Dear Marta,

A blade pushed between two bonded sapphire wafers turns a crack length into a fracture energy. Here is the calculation for a strip diced from such a device-wafer stack, with readings that I have made up.

## Problem

Two identical sapphire wafers are diffusion bonded, and a strip of width $B$ = 2 mm is diced from the stack. Each wafer has thickness $h$ = 0.5 mm, and the crystal's $c$ axis runs along the strip in both. A blade that holds the faces apart by $\delta$ = 0.1 mm is pushed slowly into the bond from one end and then held. The crack has just stopped growing, with its tip at a distance $a$ = 12 mm from the line of contact with the blade.

The compiled stiffnesses, listed without a temperature, are:

| Constant | Value | Source |
|---|---|---|
| $C_{11}$ | 497.4 GPa | Liu 2023 |
| $C_{12}$ | 162.8 GPa | Oses 2018 |
| $C_{13}$ | 116 GPa | Oses 2018 |
| $C_{33}$ | 500.9 GPa | Oses 2018 |

1. Find the fracture energy $\Gamma$ of the bond, per unit area of crack plane.
2. Find the pair of opposite forces $P$ which, in place of the blade, would bring the same crack to the point of growth.
3. The crack advances by 1 mm. Find the energy release rate $G$ at fixed force and at fixed opening, and decide which growth is stable.

Premises: the arms are linear elastic, slender and clamped at the crack tip. Deflections are small, shear deformation is neglected, and the bending stress is uniaxial. The contact forces are normal to the bond and friction is neglected. There is no residual stress, growth is quasi-static, and $\Gamma$ does not depend on $a$.

## Solution

**Energy release.** Let $\delta$ be the total opening between the two load points, and write $\delta = C(a)P$ with compliance $C$. The stored energy is $U = CP^2/2$. When the crack advances by $da$, the energy released is the work of the load minus the gain in stored energy:

$$G\,B\,da = P\,d\delta - dU .$$

Here $P\,d\delta = CP\,dP + P^2\,dC$ and $dU = CP\,dP + \tfrac12 P^2\,dC$. The terms in $dP$ cancel, so the result holds however the load changes during the advance:

$$G = \frac{P^2}{2B}\,\frac{dC}{da}.$$

**Compliance.** Measure $x$ from the crack tip towards the load. One arm has second moment of area $I = Bh^3/12$ and obeys $EI\,w'' = P(a-x)$ with $w(0)=w'(0)=0$. Integrating twice,

$$w(x) = \frac{P}{EI}\left(\frac{a x^2}{2}-\frac{x^3}{6}\right),\qquad w(a)=\frac{Pa^3}{3EI}=\frac{4Pa^3}{EBh^3}.$$

Two arms open by $\delta = 2w(a)$, hence

$$C=\frac{8a^3}{EBh^3},\qquad G=\frac{12P^2a^2}{EB^2h^3}.$$

Substituting $P=\delta/C$ gives the form for a blade:

$$G=\frac{3Eh^3\delta^2}{16a^4}.$$

**Modulus.** The bending stress acts along $c$, so $E$ is Young's modulus in that direction. The transverse strains are equal, $\varepsilon_1=\varepsilon_2=\varepsilon_t$, and the shear strains vanish. The constant $C_{14}$ then drops out, because it multiplies $\varepsilon_1-\varepsilon_2$ or a shear strain. Zero transverse stress requires $(C_{11}+C_{12})\varepsilon_t + C_{13}\varepsilon_3=0$. Inserting this in $\sigma_3=2C_{13}\varepsilon_t+C_{33}\varepsilon_3$ yields

$$E=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}},$$

which is 460 GPa.

**Part 1.** The crack has just stopped, so $G=\Gamma$:

$\Gamma$ = 3 × (460 GPa) × (0.5 mm)³ × (0.1 mm)² / [16 × (12 mm)⁴].

The units reduce to GPa mm, and 1 GPa mm = 10⁶ J/m². Therefore **$\Gamma$ = 5.20 J/m²**.

**Part 2.** Setting $G=\Gamma$ in the force form,

$$P=\frac{B}{a}\sqrt{\frac{\Gamma E h^3}{12}} .$$

Under the root stands (J/m²)(N/m²)m³ = N², and $B/a$ is a pure number. Therefore **$P$ = 0.832 N** on each arm. The compliance is $C$ = 0.120 mm/N, and $CP$ returns the blade opening of 0.100 mm.

**Part 3.** The crack length is now 13.0 mm. At fixed force $G\propto a^2$, and at fixed opening $G\propto a^{-4}$:

| Held fixed | $G$ after the advance | Compared with $\Gamma$ |
|---|---|---|
| force $P$ | 6.10 J/m² | larger |
| opening $\delta$ | 3.78 J/m² | smaller |

The slopes say the same for any small advance:

$$\left(\frac{\partial G}{\partial a}\right)_P=\frac{2G}{a}>0,\qquad \left(\frac{\partial G}{\partial a}\right)_\delta=-\frac{4G}{a}<0 .$$

With constant $\Gamma$, **growth at fixed force is unstable**: each advance raises $G$ further above $\Gamma$. **Growth at fixed opening is stable**: an advance lowers $G$ below $\Gamma$, and the crack stops until the blade is pushed further in.

Fixed force makes $G$ rise with crack length, whereas fixed opening makes it fall, as plotted here for the same strip with $P$ held at 0.832 N or $\delta$ at 0.1 mm. The two curves cross on the line $G=\Gamma$ at $a$ = 12 mm; to the right of the crossing, the force curve lies above $\Gamma$ and the opening curve below it.

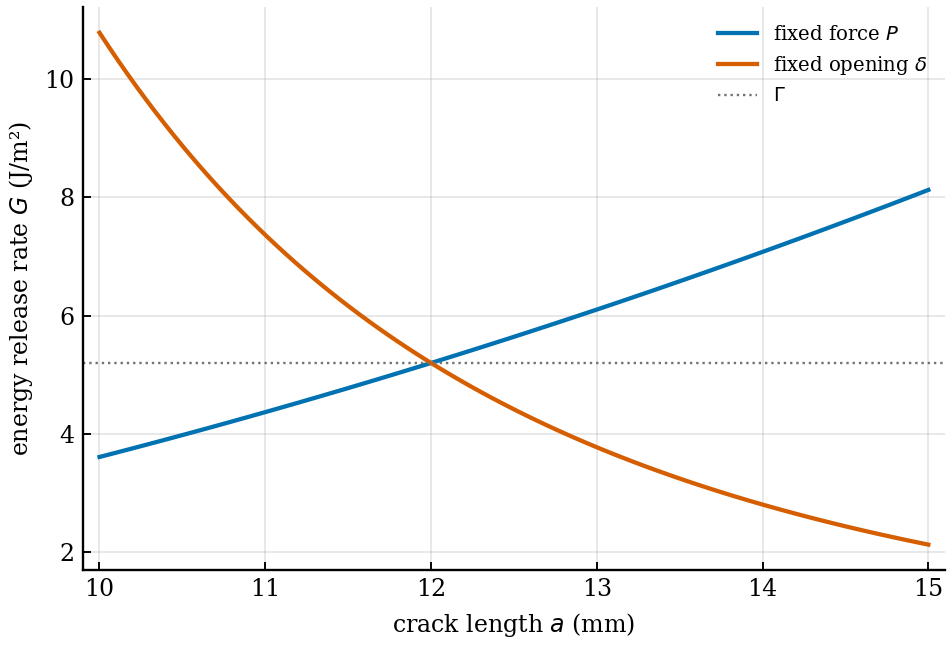

Since $\Gamma\propto a^{-4}$ at given $\delta$, $h$ and $E$, a small relative error in your crack length enters $\Gamma$ four times over. Measure $a$ with the most care.

Jonas